\textbf{Student.} I have a Pt film with dispersed MgO as the spin Hall source for a magnetic memory cell. The MgO raises the resistivity. Joule heat is current squared times resistance, so why should the write power fall?

\textbf{Lecturer.} Because the torque is what we hold fixed, not the current. Let me set up the layers, and then you can attack each step. The source fills $0<z<t$ and has resistivity $\rho$. The magnet fills $t<z<t+t_F$ and has resistivity $\rho_F$. Both are long and wide in the plane, and the drive is steady along $x$. I write $e>0$ for the elementary charge. Spin currents are in charge units: $J$ is $e$ times the difference between the particle fluxes of the two spin species along $+z$. The spin axis is $\mathbf p=\pm\hat{\mathbf y}$, with the sign chosen so that the source drives a positive $J$ into the magnet.

\textbf{Student.} What do you assume about the source?

\textbf{Lecturer.} That its spin Hall effect is intrinsic. A field $E$ along $x$ then drives a spin current density $\sigma_{SH}E$ along $z$, and $\sigma_{SH}$ does not contain the scattering time.

\textbf{Student.} That looks like the result put in by hand. The MgO scatters electrons. Why would it spare the spin current?

\textbf{Lecturer.} Then let us derive it, with these premises: the impurities change the scattering time $\tau_p$ but leave the bands alone, they add no spin-dependent deflection of their own, and they do not disturb the mixing between bands that I now compute. Between collisions the field moves each Bloch state through $\hbar\dot k=-eE$, with $k$ the wavevector along $x$. Write the state as $|n\rangle+\sum_m c_m|m\rangle$, apart from its phase factor. The sum runs over states of other energy at the same $k$. Within a degenerate pair, choose the basis so that $\langle m|\partial_k n\rangle=0$. Insert this in the Schr\"odinger equation, keep first order in $E$, and project on $\langle m|$:
\begin{equation}
i\hbar\,\dot k\,\langle m|\partial_k n\rangle=(\varepsilon_m-\varepsilon_n)\,c_m .
\end{equation}
With $\hbar\dot k=-eE$ this gives
\begin{equation}
c_m=-\,\frac{ieE\,\langle m|\partial_k n\rangle}{\varepsilon_m-\varepsilon_n}.
\label{mix}
\end{equation}
The spin current operator is $Q=\tfrac{e}{2}(v_z s+s v_z)$, where $s$ is the spin Pauli matrix along $\mathbf p$. The mixing changes its mean value by $2\,\mathrm{Re}\sum_m c_m\langle n|Q|m\rangle$. This is proportional to $E$, and no $\tau_p$ occurs in it.

\textbf{Student.} But the field also shifts the occupation of the states, and that shift is proportional to $\tau_p$. You have left it out.

\textbf{Lecturer.} It cancels. The bulk source is nonmagnetic, so time reversal pairs each state at wavevector $\mathbf k$ with one at $-\mathbf k$ of the same energy. It reverses both $v_z$ and $s$, so $\langle Q\rangle$ is equal for the two partners. The occupation shift is proportional to $E\,v_x\tau_p$, and $v_x$ is opposite for them. With equal $\tau_p$ on both, their contributions sum to zero. What remains comes from \eqref{mix} with the equilibrium occupation. Hence $\sigma_{SH}$ is fixed while $\tau_p$ changes.

\textbf{Student.} And the charge current does keep the shift?

\textbf{Lecturer.} Yes. There the operator is proportional to $v_x$, which is odd under time reversal. Odd times odd is even, and the partners add. The conductivity is then proportional to $\tau_p$, so $\rho\propto1/\tau_p$. More scattering lowers the charge current at a given field and leaves the generated spin current as it was.

\textbf{Student.} Generated, perhaps. The magnet receives what crosses the interface, and you promised me nothing about that.

\textbf{Lecturer.} Fair. Let $s_V(z)$ be the difference between the electrochemical potentials of the two spin species, divided by $e$. I take diffusive transport. Each species has conductivity $1/(2\rho)$, so the diffusion current adds to the Hall current:
\begin{equation}
J(z)=\sigma_{SH}E-\frac{1}{2\rho}\frac{ds_V}{dz},\qquad
\frac{d^2s_V}{dz^2}=\frac{s_V}{\lambda^2}.
\label{diff}
\end{equation}
The second equation balances spin inflow against spin relaxation, and it defines the diffusion length $\lambda$. No spin leaves through the outer face, so $J(0)=0$. At the magnet I take the magnetization perpendicular to $\mathbf p$ and let the interface pass $J(t)=G\,s_V(t)$, with a real conductance per area $G$. The magnet absorbs all of this transverse spin.

\textbf{Student.} Solve it, then. I want to see where $\rho$ hides.

\textbf{Lecturer.} Put $s_V=A\cosh(z/\lambda)+B\sinh(z/\lambda)$, and define $g=1/(2\rho\lambda)$ and $u=t/\lambda$. The outer face gives $gB=\sigma_{SH}E$. The inner face gives
\begin{equation}
\sigma_{SH}E-g(A\sinh u+B\cosh u)=G(A\cosh u+B\sinh u).
\end{equation}
Insert $B=\sigma_{SH}E/g$ and collect the terms in $A$:
\begin{equation}
A=\sigma_{SH}E\,\frac{1-\cosh u-(G/g)\sinh u}{G\cosh u+g\sinh u}.
\end{equation}
Now form $J(t)=G(A\cosh u+B\sinh u)$ over the same denominator. The terms in $G/g$ cancel, and $\cosh^2u-\sinh^2u=1$ reduces the rest to $\cosh u-1$. So $J(t)=\eta\,\sigma_{SH}E$ with
\begin{equation}
\eta=\frac{G(\cosh u-1)}{G\cosh u+g\sinh u}
=\frac{1-1/\cosh u}{1+(g/G)\tanh u}.
\label{eta}
\end{equation}
This $\eta$ is the interface factor.

\textbf{Student.} There it is. Both $g$ and $u$ contain $\lambda$, and $g$ contains $\rho$ too. Your factor is not fixed.

\textbf{Lecturer.} It becomes fixed under two more premises. First, each collision has a fixed chance of flipping the spin, which is the Elliott--Yafet mechanism. The spin lifetime is then proportional to $\tau_p$. The diffusion constant is also proportional to $\tau_p$, at fixed Fermi velocity. Since $\lambda$ is the square root of their product, $\lambda\propto\tau_p$. With $\rho\propto1/\tau_p$, the product
\begin{equation}
\kappa=\rho\lambda
\end{equation}
does not change, and neither does $g=1/(2\kappa)$. Second, the source is thick, $t\gg\lambda$. Then $1/\cosh u\to0$ and $\tanh u\to1$, so
\begin{equation}
\eta\to\eta_\infty=\frac{G}{G+g}.
\label{thick}
\end{equation}
No $\rho$ is left, provided $G$ is a property of the interface that the MgO does not alter.

\textbf{Student.} Suppose my film is not thick. Does the argument collapse?

\textbf{Lecturer.} We can decide that after the power formula. For now take $\eta=\eta_\infty$. Each electron carries spin $\hbar/2$, so the angular momentum absorbed per area and time is
\begin{equation}
\tau=\frac{\hbar}{2e}\,\eta\,\sigma_{SH}E .
\label{torque}
\end{equation}
This is the size of the damping-like torque per area. Prescribe $\tau$ and solve for the field:
\begin{equation}
E=\frac{2e\,\tau}{\hbar\,\eta\,\sigma_{SH}} .
\label{field}
\end{equation}
With $\eta$ and $\sigma_{SH}$ fixed, the required field does not depend on $\rho$.

\textbf{Student.} I know this law with a spin Hall angle and a current density in it. There the current matters, not the field.

\textbf{Lecturer.} It is the same law. Define $\theta=\sigma_{SH}\rho$ and write $j=E/\rho$ for the charge current density in the source. Then $\sigma_{SH}E=\theta j$. For an intrinsic source $\theta$ grows in proportion to $\rho$, and the required $j$ falls as $1/\rho$. Their product stays put.

\textbf{Student.} Is the field in the magnet the same as in the source? Their resistivities differ.

\textbf{Lecturer.} Their currents differ, but the field is common. In the steady state $\nabla\times\mathbf E=0$, so $\partial_zE_x=\partial_xE_z$. Nothing varies along $x$ in the long uniform strip, so the right side vanishes. Hence $E_x=E$ at every height, and the layers conduct in parallel.

\textbf{Student.} Then give me the power.

\textbf{Lecturer.} I take Ohm's law in each layer, with its own uniform resistivity. The heat per volume is $jE$, which is $E^2/\rho$ in the source and $E^2/\rho_F$ in the magnet. Integrate over the height:
\begin{equation}
P=\int_0^t\frac{E^2}{\rho}\,dz+\int_t^{t+t_F}\frac{E^2}{\rho_F}\,dz
=E^2\left(\frac{t}{\rho}+\frac{t_F}{\rho_F}\right).
\label{power}
\end{equation}
This is the write power per area of film while the drive is on. With \eqref{field} it becomes
\begin{equation}
P=\left(\frac{2e\,\tau}{\hbar\,\eta\,\sigma_{SH}}\right)^2
\left(\frac{t}{\rho}+\frac{t_F}{\rho_F}\right).
\label{result}
\end{equation}
The first bracket does not contain $\rho$. Differentiate at fixed $\tau$:
\begin{equation}
\frac{\partial P}{\partial\rho}=-\frac{E^2t}{\rho^2}<0 .
\end{equation}
The power falls as the source becomes more resistive.

\textbf{Student.} I still hold to current squared times resistance. Show me where that went wrong.

\textbf{Lecturer.} The formula is right; the quantity you kept constant is not. Let $K$ be the total current per width. The sheet conductance is $\Sigma=t/\rho+t_F/\rho_F$, so $K=E\Sigma$ and
\begin{equation}
P=\frac{K^2}{\Sigma}=E^2\Sigma .
\end{equation}
At fixed $K$, raising $\rho$ lowers $\Sigma$ and raises $P$. At fixed torque $E$ is fixed, so $K$ falls along with $\Sigma$. The factor $K^2$ loses two powers of $\Sigma$, and the resistance $1/\Sigma$ gives one back.

\textbf{Student.} So a resistive source is better whatever the mechanism?

\textbf{Lecturer.} No. Suppose $\theta$ were fixed instead of $\sigma_{SH}$, with the same $\eta$. Put $\sigma_{SH}=\theta/\rho$ in \eqref{result}:
\begin{equation}
P=\left(\frac{2e\,\tau}{\hbar\,\eta\,\theta}\right)^2
\left(\rho\,t+\frac{\rho^2t_F}{\rho_F}\right).
\end{equation}
Both terms now rise with $\rho$. The sign of the effect rests on the intrinsic premise.

\textbf{Student.} Back to the intrinsic case. Could I bring the power down to nothing by adding more MgO?

\textbf{Lecturer.} Not by this route. The magnet shares the field and carries a current of its own. Let $\rho\to\infty$ in \eqref{result}. The source term vanishes and the magnet term stays:
\begin{equation}
P_\infty=E^2\frac{t_F}{\rho_F},\qquad
P=P_\infty\left(1+\frac{\rho_c}{\rho}\right),\qquad
\rho_c=\rho_F\frac{t}{t_F}.
\label{floor}
\end{equation}
The floor is set by the shunt current in the magnet. At $\rho=\rho_c$ the two layers dissipate equally, and $P=2P_\infty$. For $\rho\ll\rho_c$ the power falls nearly as $1/\rho$. For $\rho\gg\rho_c$ a further rise in $\rho$ has little left to remove.

\textbf{Student.} You let $\rho$ go to infinity at fixed $\sigma_{SH}$. Then $\theta$ goes to infinity as well. Does your Ohm's law survive that?

\textbf{Lecturer.} It does not, and this limits the range of the formula. The spin gradient drives a charge current back through the inverse spin Hall effect. Its size is $\tfrac12\sigma_{SH}\,|ds_V/dz|$, because each species has half the Hall conductivity and the two are driven in opposite senses. At the outer face $J=0$, so \eqref{diff} gives $ds_V/dz=2\rho\sigma_{SH}E$. The feedback current there is
\begin{equation}
\sigma_{SH}^2\rho E=\theta^2\,\frac{E}{\rho}.
\end{equation}
Relative to the Ohmic current it is $\theta^2$. At the inner face the gradient is smaller by the factor $1-\eta$. In between, the gradient obeys the same equation as $s_V$, which allows no positive interior maximum. So the premise behind \eqref{power} is $\theta^2\ll1$ throughout the source. The floor is the asymptote of \eqref{floor}; it is not a working point reached within that premise.

\textbf{Student.} Now the thin film. You owe me that.

\textbf{Lecturer.} Keep $\kappa$, $G$ and $t$ fixed, but use the full factor \eqref{eta}. Now $u=t/\lambda=t\rho/\kappa$ rises with $\rho$. Differentiate, with $r=g/G$:
\begin{equation}
\frac{d\eta}{du}=\frac{\sinh u+r(\cosh u-1)}{(\cosh u+r\sinh u)^2}>0 .
\end{equation}
So $\eta$ rises with $\rho$, and the required field falls. The sheet conductance falls as well. The power $E^2\Sigma$ therefore falls for two reasons at once. As $\rho\to\infty$ we recover $\eta_\infty$ and the same floor. The strict independence of $E$ from $\rho$ needs the thick source; the fall of the power does not.

\textbf{Student.} Then put numbers on it for my film.

\textbf{Lecturer.} For a model of it. The Pt with dispersed MgO enters as a uniform metal whose scattering rate depends on the MgO content, and I assume its transport parameters. The source is 5 nm thick and the magnet 2 nm. The torque is set by a damping-like effective field $B$ of 5 mT perpendicular to the magnetization. A field $B$ exerts a torque per area $\tau=M_st_FB$ on a film of magnetization $M_s$.

The assumed values are $M_s=$ 1000 kA/m, $\rho_F=$ 600 $\Omega\,$nm, $\sigma_{SH}=$ 2500 $\Omega^{-1}\,$cm$^{-1}$, $\kappa=$ 800 $\Omega\,$nm$^2$ and $G=$ 600 $\Omega^{-1}\,\mu$m$^{-2}$. For three MgO contents I assume $\rho=$ 250, 500 and 1000 $\Omega\,$nm.

\textbf{Student.} First the field. It should come out once, not three times.

\textbf{Lecturer.} Once, with the thick-source factor. Equation \eqref{thick} gives $\eta_\infty=$ 0.490, and \eqref{field} gives $E=$ 248 kV/m for all three films. From \eqref{floor}, $\rho_c=$ 1500 $\Omega\,$nm and $P_\infty=$ 0.205 mW/$\mu$m$^2$. The table lists the current density $j$ in the source, the power $P$ with $\eta_\infty$, and the power $P'$ with the full factor \eqref{eta} at this thickness.

\begin{center}
\begin{tabular}{cccc}
$\rho$ ($\Omega\,$nm) & $j$ (A/$\mu$m$^2$) & $P$ (mW/$\mu$m$^2$) & $P'$ (mW/$\mu$m$^2$)\\
\hline
250 & 0.993 & 1.44 & 3.67\\
500 & 0.496 & 0.821 & 0.983\\
1000 & 0.248 & 0.513 & 0.517
\end{tabular}
\end{center}

\textbf{Student.} And the feedback you warned me about?

\textbf{Lecturer.} It is largest in the most resistive film, where $\theta^2=$ 0.0625. That is below one tenth.

\textbf{Student.} From the first film to the last, the resistivity rises by a factor of 4.0, but $P$ falls only by a factor of 2.80.

\textbf{Lecturer.} The difference is the shunt. In the last film $P$ is 2.50 times the floor, and the magnet takes a fraction 0.400 of the heat. In the first film it takes 0.143. More MgO acts on the source term alone; to lower the floor at this torque and magnet thickness, the model needs a larger $\rho_F$ or a larger product $\eta_\infty\sigma_{SH}$.

The curve of $P'$ falls more steeply than that of $P$ and closes in on it from above as $\rho$ rises, while both stay above the floor $P_\infty$. The plot shows these powers against the source resistivity at a fixed torque, set by the effective field of 5 mT, for a source 5 nm thick and a magnet 2 nm thick. The values of $M_s$, $\rho_F$, $\sigma_{SH}$, $\kappa$ and $G$ are those assumed for the table.

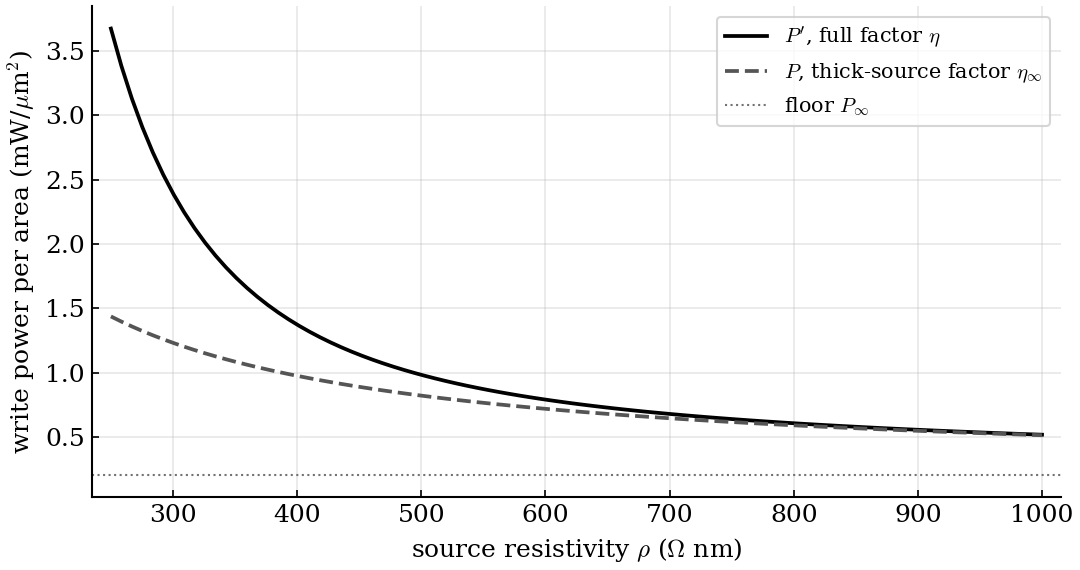

